# Local vacuum level and the work-function form of the built-in potential

## Statement

Let $q>0$ be the elementary charge, $\psi(x)$ the electrostatic potential and $\mathcal E=-d\psi/dx$ the field. The affinity $\chi$, the gap $E_g$ and all levels are energies. The local vacuum level and the band edges are

$$E_{vac}=-q\psi,\qquad E_c=E_{vac}-\chi(x),\qquad E_v=E_c-E_g(x).$$

The premises are a uniform temperature $T$, Boltzmann statistics with effective densities of states $N_c(x)$ and $N_v(x)$, and no interface dipoles. At equilibrium the Fermi level $E_F$ is flat. Then the following hold.

1. The local work function $\Phi=E_{vac}-E_F$ equals $\chi+kT\ln(N_c/n)$, and the built-in potential of a p-n junction obeys
$$\boxed{qV_{bi}=\Phi_p-\Phi_n},\qquad V_{bi}=\psi_n-\psi_p ,$$
where the subscripts denote the neutral bulk on each side.
2. The effective forces on electrons and holes are
$$F_n=-q\mathcal E+\frac{d\chi}{dx}+kT\frac{d\ln N_c}{dx},\qquad F_p=q\mathcal E-\frac{d(\chi+E_g)}{dx}+kT\frac{d\ln N_v}{dx}.$$
3. The contact potentials around a closed isothermal chain at equilibrium sum to zero.

Problems 1 to 4 prove these statements. Problem 5 applies them to a graded AlGaAs layer of uniform doping.

## Problem 1: Potential difference from work functions

Show that $\Phi=\chi+kT\ln(N_c/n)$ at every point, and that any two points $a$ and $b$ satisfy $q(\psi_b-\psi_a)=\Phi_a-\Phi_b$.

**Solution.** Boltzmann statistics give $n=N_c\,e^{-(E_c-E_F)/kT}$, hence $E_c-E_F=kT\ln(N_c/n)$. Since $E_{vac}-E_c=\chi$,

$$\Phi=(E_{vac}-E_c)+(E_c-E_F)=\chi+kT\ln\frac{N_c}{n}.$$

By definition $-q\psi=E_F+\Phi$. Writing this at $a$ and at $b$ and subtracting removes the common $E_F$:

$$q(\psi_b-\psi_a)=\Phi_a-\Phi_b .$$

With $a$ in the p-side bulk and $b$ in the n-side bulk, this is $qV_{bi}=\Phi_p-\Phi_n$. The shape of the transition between the two points does not enter.

## Problem 2: Built-in potential from bulk carrier densities

Let the p-side bulk have hole density $p_p$ and the n-side bulk electron density $n_n$. A second subscript p or n on a material parameter names the side. Show that

$$qV_{bi}=\chi_p-\chi_n+E_{g,p}-kT\ln\frac{N_{v,p}N_{c,n}}{p_p\,n_n},$$

and that for equal materials on both sides this becomes $kT\ln(p_pn_n/n_i^2)$, where $n_i^2=N_cN_v\,e^{-E_g/kT}$.

**Solution.** On the p side, $p_p=N_{v,p}\,e^{-(E_F-E_v)/kT}$ gives $E_F-E_v=kT\ln(N_{v,p}/p_p)$. Therefore

$$\Phi_p=\chi_p+E_{g,p}-(E_F-E_v)=\chi_p+E_{g,p}-kT\ln\frac{N_{v,p}}{p_p}.$$

Problem 1 gives $\Phi_n=\chi_n+kT\ln(N_{c,n}/n_n)$. The difference $\Phi_p-\Phi_n$ is the stated formula.

For equal materials the affinities cancel. Inserting $E_g=kT\ln(N_cN_v/n_i^2)$ leaves

$$qV_{bi}=kT\ln\frac{N_cN_v}{n_i^2}-kT\ln\frac{N_cN_v}{p_pn_n}=kT\ln\frac{p_pn_n}{n_i^2}.$$

## Problem 3: Forces on the carriers

Near equilibrium let each carrier type have its own quasi-Fermi level, $E_{Fn}$ or $E_{Fp}$, and let the particle fluxes along $+x$ be

$$\Gamma_n=-\frac{\mu_n n}{q}\frac{dE_{Fn}}{dx},\qquad \Gamma_p=+\frac{\mu_p p}{q}\frac{dE_{Fp}}{dx},$$

with mobilities $\mu_n$ and $\mu_p$. Show that

$$\Gamma_n=\frac{\mu_n}{q}\left(nF_n-kT\frac{dn}{dx}\right),\qquad \Gamma_p=\frac{\mu_p}{q}\left(pF_p-kT\frac{dp}{dx}\right)$$

with the forces of the Statement.

**Solution.** For electrons, $E_{Fn}=E_c+kT\ln(n/N_c)$. Differentiation at uniform $T$ gives

$$-n\frac{dE_{Fn}}{dx}=n\left(-\frac{dE_c}{dx}+kT\frac{d\ln N_c}{dx}\right)-kT\frac{dn}{dx}.$$

The bracket is $F_n$. Because $E_c=-q\psi-\chi$, its first term is $-dE_c/dx=-q\mathcal E+d\chi/dx$.

For holes, $E_{Fp}=E_v-kT\ln(p/N_v)$, so

$$p\frac{dE_{Fp}}{dx}=p\left(\frac{dE_v}{dx}+kT\frac{d\ln N_v}{dx}\right)-kT\frac{dp}{dx}.$$

The bracket is $F_p$. Because $E_v=-q\psi-\chi-E_g$, its first term is $dE_v/dx=q\mathcal E-d(\chi+E_g)/dx$.

At equilibrium both fluxes vanish, so $F_n=kT\,d\ln n/dx$ and $F_p=kT\,d\ln p/dx$.

## Problem 4: The closed chain

Conductors $1,2,\dots,M$ at one temperature are joined in a ring at equilibrium. Let $V_{i,i+1}=\psi_{i+1}-\psi_i$ be the contact potential between neighbouring bulks, with conductor $M+1$ identical to conductor 1. Show that the contact potentials sum to zero.

**Solution.** The ring has one Fermi level. The relation $-q\psi_i=E_F+\Phi_i$ uses the definition of $\Phi$ alone, so it also covers metals. Hence

$$\sum_{i=1}^{M}V_{i,i+1}=\frac1q\sum_{i=1}^{M}(\Phi_i-\Phi_{i+1})=\frac{\Phi_1-\Phi_{M+1}}{q}=0 .$$

Each work function enters once with each sign. A graded piece counts as one link, whose potential step is set by the work functions at its two ends.

## Problem 5: Graded AlGaAs of uniform doping

An n-type AlGaAs layer of thickness $d=$ 500 nm lies between neutral, homogeneous flanks of its two end compositions. End 1 at $x=0$ is poor in Al and end 2 at $x=d$ is rich in Al. The donor density is $N_D=$ 10¹⁶ cm⁻³ throughout, all donors are ionised, and $T=$ 300 K.

The material parameters are assumed values of a model:

- The affinity is $\chi_1=$ 4.0 eV at end 1 and falls by $\Delta\chi=$ 0.2 eV towards end 2.
- The gap widens by $\Delta E_g=$ 0.32 eV towards end 2.
- $N_c$ is 5 × 10¹⁷ cm⁻³ at end 1 and grows by the factor $r=$ 1.3, while $N_v$ grows by the factor $s=$ 1.2.
- $\chi$, $E_g$, $\ln N_c$ and $\ln N_v$ are linear in $x$ inside the layer.
- The relative permittivity is 12 everywhere.

Hole charge is left out of the space charge, and the charges at the two ends are idealised as thin sheets. Find the potential step, the field, the forces on both carriers and the end charges.

**Solution.** The results are

$$\psi_2-\psi_1=\frac{\Delta\chi-kT\ln r}{q},\qquad \mathcal E=-\frac{\psi_2-\psi_1}{d},\qquad F_n=0,\qquad F_p=-\frac{\Delta E_g-kT\ln(rs)}{d}.$$

*Potential step.* In the neutral flanks $n=N_D$. Problem 1 then gives $\Phi_1=$ 4.101 eV and $\Phi_2=$ 3.908 eV. Their difference is $\Delta\chi-kT\ln r$, because $N_D$ cancels. The step $\psi_2-\psi_1$ is 0.193 V, although the doping is the same on both sides. It does not depend on the sheet idealisation.

*Field.* Try $n=N_D$ inside the layer as well. Then $\Phi=\chi+kT\ln(N_c/N_D)$ is linear in $x$, and $-q\psi=E_F+\Phi$ gives the constant field

$$\mathcal E=\frac1q\frac{d\Phi}{dx}=-\frac{\Delta\chi-kT\ln r}{qd}.$$

With uniform permittivity a constant field requires zero space charge, which is what $n=N_D$ supplies. The trial therefore satisfies Poisson's equation. Its value is $\mathcal E=$ −3860 V/cm, so the field points towards the Al-poor end.

*Forces.* Inserting this field into the expressions of Problem 3 gives, in meV/nm along $+x$:

| Contribution | Electrons | Holes |
|---|---|---|
| Electric field | 0.3864 | -0.3864 |
| Affinity and gap | -0.4000 | -0.2400 |
| Density of states | 0.0136 | 0.0094 |
| Sum | 0 | -0.6170 |

The electron force vanishes, as a uniform $n$ at equilibrium demands. In the hole force the affinity cancels:

$$F_p=-\frac{\Delta\chi-kT\ln r}{d}+\frac{\Delta\chi-\Delta E_g}{d}+\frac{kT\ln s}{d}=-\frac{\Delta E_g-kT\ln(rs)}{d}.$$

It drives holes towards the narrow gap. At equilibrium diffusion balances it, so integrating $F_p=kT\,d\ln p/dx$ across the layer yields

$$\frac{p_2}{p_1}=e^{F_pd/kT}=rs\,e^{-\Delta E_g/kT},$$

which is 6.57 × 10⁻⁶ in the model.

Whereas the conduction band edge rises by only 6.78 meV across the graded layer, the vacuum level falls by 193 meV and the valence band edge by 313 meV. The plot shows these three levels at equilibrium, each measured from its value at end 1, for $T=$ 300 K, $N_D=$ 10¹⁶ cm⁻³ and the model parameters above.

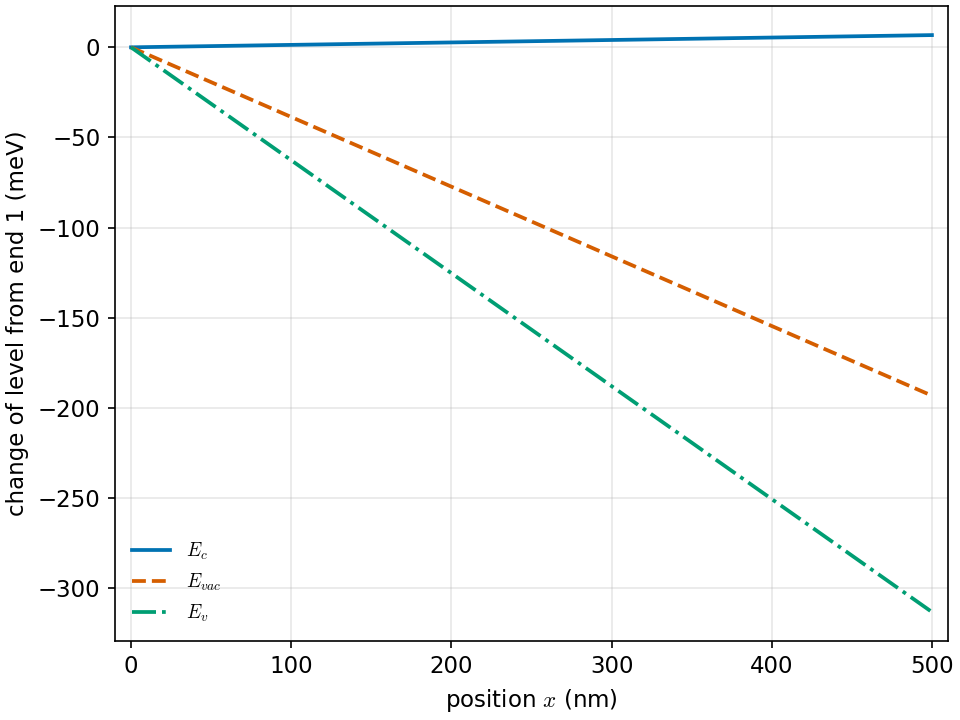

*End charges.* The flanks are free of field. With $\varepsilon$ the permittivity, Gauss's law puts a charge $\varepsilon\mathcal E$ per area at end 1 and $-\varepsilon\mathcal E$ at end 2. End 1 thus holds a surplus of 2.56 × 10¹⁰ electrons per cm², and end 2 lacks the same number.

*Closing the circuit.* Let a metal of work function $\Phi_m$ join the two flanks at the same temperature. The potential steps along the ring are

$$\frac{\Phi_1-\Phi_2}{q}+\frac{\Phi_2-\Phi_m}{q}+\frac{\Phi_m-\Phi_1}{q}=0 .$$

The two metal contacts together cancel the step of the graded layer for every $\Phi_m$. The built-in field therefore drives no current around the ring.